# Time to saturate a surface: the Kisliuk law for CO on Ni(100)

## Problem

A clean Ni(100) surface at $T_s$ = 300 K is exposed from $t=0$ to CO at a constant pressure $p$ = 10⁻⁴ Pa. The gas is ideal and has a Maxwell velocity distribution at $T_g$ = 300 K. The molecular mass is $m$ = 28 amu.

Each molecule chemisorbs intact on one of $N$ sites per unit area. The coverage $\theta$ is the filled fraction of these sites, so $\theta=1$ means saturation. Before it chemisorbs, a molecule passes through a weakly bound, mobile state. In this problem the word *precursor* means a molecule in that state.

The surface is treated as a model with the assumed parameters below, and all results are the model's.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Site density | $N$ | 8 × 10¹⁸ m⁻² |
| Trapping probability | $\xi$ | 0.9 |
| Common rate prefactor | $\nu$ | 10¹³ s⁻¹ |
| Barrier from precursor to chemisorption | $E_a$ | 0.10 eV |
| Barrier to a precursor hop | $E_m$ | 0.15 eV |
| Barrier to precursor desorption | $E_d$ | 0.20 eV |

The model has five premises:

1. An arriving molecule is trapped as a precursor with the same probability $\xi$ over empty and filled sites. Otherwise it is reflected.
2. Over an empty site, a precursor chemisorbs, hops or desorbs with first-order rate constants $k_i=\nu\exp(-E_i/k_BT_s)$, where $i=a,m,d$ and $k_B$ is Boltzmann's constant. Over a filled site, it hops or desorbs with the same $k_m$ and $k_d$.
3. Each site that a precursor visits is filled with probability $\theta$, independently of earlier visits.
4. Precursors do not interact, and $\theta$ is constant during the life of one precursor.
5. Chemisorbed molecules do not desorb.

**Find:**

- (a) the impingement flux;
- (b) the sticking probability as a function of coverage;
- (c) the times to reach $\theta$ = 0.5, 0.9 and 0.99;
- (d) the coverage after a pulse of 3 s;
- (e) the time to reach $\theta$ = 0.99 with the surface cooled to 200 K, the gas and the tabulated parameters being unchanged.

## Solution

### (a) Impingement flux

The gas has number density $p/k_BT_g$. Weighting the velocity component $v$ toward the surface with its Maxwell distribution gives

$$
J=\frac{p}{k_BT_g}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT_g}}\;e^{-mv^2/2k_BT_g}\,dv=\frac{p}{\sqrt{2\pi mk_BT_g}}. \tag{1}
$$

With $m$ = 4.65 × 10⁻²⁶ kg, the denominator is 3.48 × 10⁻²³ kg m s⁻¹. Since 1 Pa = 1 kg m⁻¹ s⁻²,

$J$ = (10⁻⁴ Pa)/(3.48 × 10⁻²³ kg m s⁻¹) = **2.87 × 10¹⁸ m⁻² s⁻¹**.

Each site is therefore struck at a mean rate $J/N$ = 0.359 s⁻¹.

### (b) Sticking probability

Among competing first-order processes, the probability that one occurs first is its rate constant divided by the sum of all of them. Over an empty site, and over a filled site (primed),

$$
p_i=\frac{k_i}{k_a+k_m+k_d},\qquad p_m'=\frac{k_m}{k_m+k_d},\qquad p_d'=\frac{k_d}{k_m+k_d}.
$$

Let $P$ be the probability that a precursor arriving at a site eventually chemisorbs. It can chemisorb on this site, with probability $(1-\theta)p_a$, or it can hop. By premises 3 and 4, a hop restores the starting situation, so

$$
P=(1-\theta)p_a+\left[(1-\theta)p_m+\theta p_m'\right]P.
$$

Substitute $p_m=1-p_a-p_d$ and $p_m'=1-p_d'$, and solve for $P$:

$$
P=\frac{(1-\theta)p_a}{(1-\theta)(p_a+p_d)+\theta p_d'}.
$$

The sticking probability, the chance that an incident molecule ends up chemisorbed, is $s=\xi P$ by premise 1. Dividing numerator and denominator by $p_a+p_d$ gives the **Kisliuk law**:

$$
s(\theta)=s_0\,\frac{1-\theta}{1-\theta+K\theta},\qquad s_0=\frac{\xi p_a}{p_a+p_d},\qquad K=\frac{p_d'}{p_a+p_d}. \tag{2}
$$

Here $s_0$ is the sticking probability of the clean surface. The parameter $K$ compares the chance that a precursor's life ends on a visit to a filled site with the chance that it ends on a visit to an empty one. In terms of the rate constants,

$$
s_0=\frac{\xi}{1+k_d/k_a},\qquad K=1-\frac{1}{(1+k_d/k_a)(1+k_d/k_m)}. \tag{3}
$$

For positive rate constants, $0<K<1$. An immobile precursor ($k_m\to0$) gives $K=1$ and the Langmuir law $s=s_0(1-\theta)$. A precursor that does not desorb ($k_d\to0$) gives $K=0$ and $s=s_0$ as long as empty sites remain.

At 300 K, $k_BT_s$ = 25.9 meV, and the rate constants are

- $k_a$ = 2.09 × 10¹¹ s⁻¹,
- $k_m$ = 3.02 × 10¹⁰ s⁻¹,
- $k_d$ = 4.37 × 10⁹ s⁻¹.

Then $k_d/k_a$ = 0.0209 and $k_d/k_m$ = 0.145, and Eq. (3) gives

$s_0$ = **0.882** and $K$ = **0.144**.

At $\theta$ = 0.5, Eq. (2) gives $s$ = 0.770, against 0.441 for the Langmuir law with the same $s_0$. The excess comes from molecules that land over filled sites and hop to empty ones.

### (c) Uptake curve and dose times

Without desorption of the chemisorbed layer, the site balance is $N\,d\theta/dt=Js(\theta)$. Define the time scale $t_0=N/(s_0J)$ and separate the variables:

$$
\frac{dt}{t_0}=\frac{1-\theta+K\theta}{1-\theta}\,d\theta=\left[(1-K)+\frac{K}{1-\theta}\right]d\theta.
$$

At constant flux and surface temperature, integration from $\theta=0$ at $t=0$ gives the **uptake curve**:

$$
\frac{t}{t_0}=\frac{s_0Jt}{N}=(1-K)\,\theta-K\ln(1-\theta). \tag{4}
$$

For $K=0$ the uptake is linear, $\theta=t/t_0$, until the surface saturates at $t=t_0$. For $K=1$ it is the Langmuir uptake, $\theta=1-e^{-t/t_0}$. At a given coverage and $t_0$, the time in Eq. (4) is the mean of these two limiting times with weights $1-K$ and $K$.

The time scale is

$t_0$ = (8 × 10¹⁸ m⁻²)/(0.882 × 2.87 × 10¹⁸ m⁻² s⁻¹) = 3.16 s.

For $\theta$ = 0.99, the two terms of Eq. (4) give

$t$ = (3.16 s) × (0.847 + 0.664) = **4.77 s**.

The table lists all three targets, with both limits evaluated at the same $t_0$. Its last column is the fraction of all molecules incident so far that have chemisorbed.

| $\theta$ | $s(\theta)$ | $t$, Kisliuk (s) | $t$, $K=0$ (s) | $t$, $K=1$ (s) | $N\theta/(Jt)$, Kisliuk |
|---|---|---|---|---|---|
| 0.5 | 0.770 | **1.67** | 1.58 | 2.19 | 0.835 |
| 0.9 | 0.384 | **3.48** | 2.84 | 7.27 | 0.720 |
| 0.99 | 0.0577 | **4.77** | 3.13 | 14.5 | 0.578 |

A dose sized with the Langmuir law for $\theta$ = 0.99 would be 3.05 times as long as this model requires.

Equation (4) also gives the cost of a tighter coverage specification. Reducing the empty fraction from $u=1-\theta$ to $u/10$ takes

$$
\Delta t=t_0\left[\tfrac{9}{10}(1-K)\,u+K\ln10\right].
$$

As $u\to0$, each further decade costs $Kt_0\ln10$ = 1.05 s, against 7.27 s for Langmuir uptake.

### (d) Coverage after a pulse

To invert Eq. (4) for $0<K<1$, set $b=(1-K)/K$ and divide by $K$. In terms of the empty fraction $u$,

$$
bu+\ln u=b-\frac{t}{Kt_0}.
$$

Exponentiating and multiplying by $b$ gives $bu\,e^{bu}=z$, with $z$ defined below. The principal branch of the Lambert function, which satisfies $W(z)e^{W(z)}=z$, solves this equation for $z>0$:

$$
\theta=1-\frac{W(z)}{b},\qquad z=b\exp\!\left(b-\frac{t}{Kt_0}\right). \tag{5}
$$

For the pulse, $t/t_0$ = (3 s)/(3.16 s) = 0.950. With $b$ = 5.94, this gives $z$ = 3.08 and $W(z)$ = 1.06, so

$\theta$ = **0.821**.

The result lies between the Langmuir value, 0.613, and the linear value, 0.950.

### (e) Cooled surface

Because $E_d$ exceeds both $E_a$ and $E_m$, cooling lowers both ratios in Eq. (3). At 200 K they are $k_d/k_a$ = 0.00302 and $k_d/k_m$ = 0.0550. Hence $s_0$ = 0.897 and $K$ = 0.0550. The flux is unchanged, so $t_0$ = 3.10 s, and for $\theta$ = 0.99

$t$ = (3.10 s) × (0.936 + 0.253) = **3.69 s**.

Changing $K$ while keeping the former $t_0$ would give 3.75 s. Most of the saving from 4.77 s therefore comes from the smaller $K$: a precursor on the colder surface is more likely to survive its visits to filled sites.

The inverted uptake law, Eq. (5), gives the coverage against time, plotted here for $T_s$ = 300 K and 200 K at $p$ = 10⁻⁴ Pa and $T_g$ = 300 K, together with the limits $K=0$ and $K=1$ at the warmer surface's $t_0$ = 3.16 s. Both Kisliuk curves stay nearly linear over most of the uptake and bend over only at high coverage, while the Langmuir curve falls far behind. The smaller $K$ of the cooled surface sharpens the bend, so $\theta$ = 0.99 is reached at 3.69 s instead of 4.77 s (vertical lines).

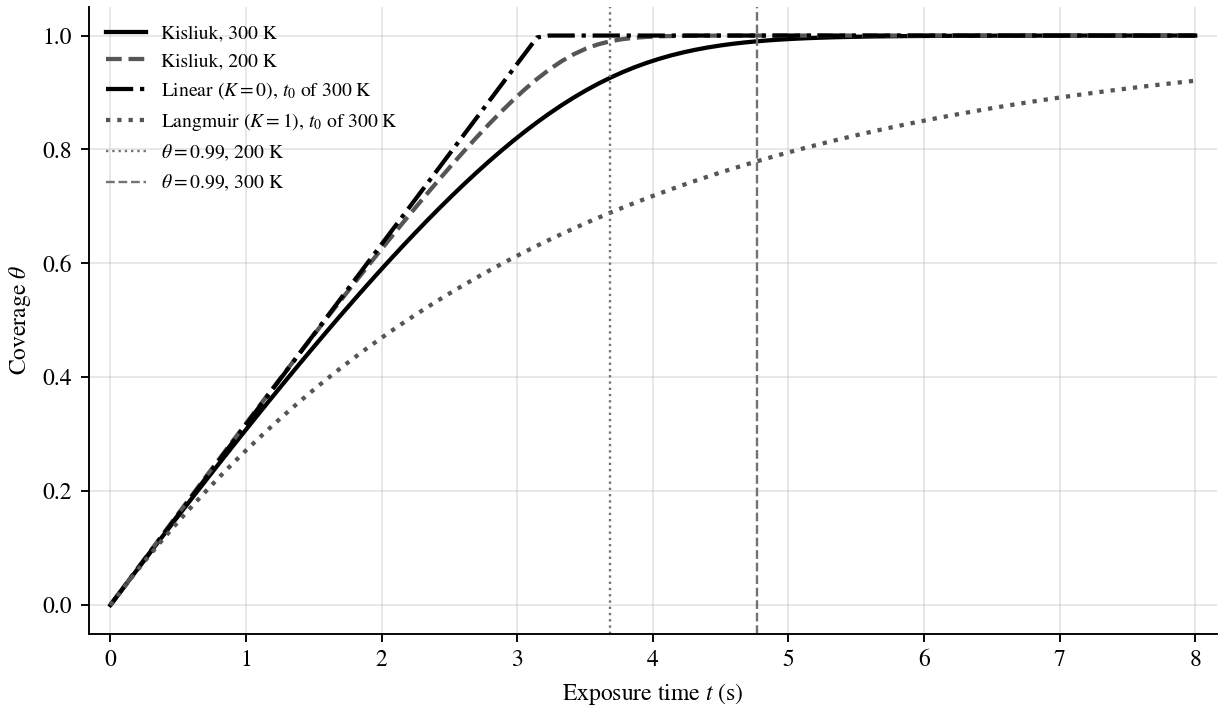

### Consistency of the fourth premise

A precursor desorbs with rate constant $k_d$ over either kind of site, so its mean life is at most $1/k_d$. Precursors are created at a rate $\xi J/N$ per site, which is also an upper bound on $d\theta/dt$. The number $\xi J/(Nk_d)$ therefore bounds both the mean number of precursors per site and the change in coverage during one mean life. It is 7.4 × 10⁻¹¹ at 300 K and 3.5 × 10⁻⁹ at 200 K. Both values are far below one, so the assumed parameters are consistent with a dilute precursor population that samples a fixed coverage.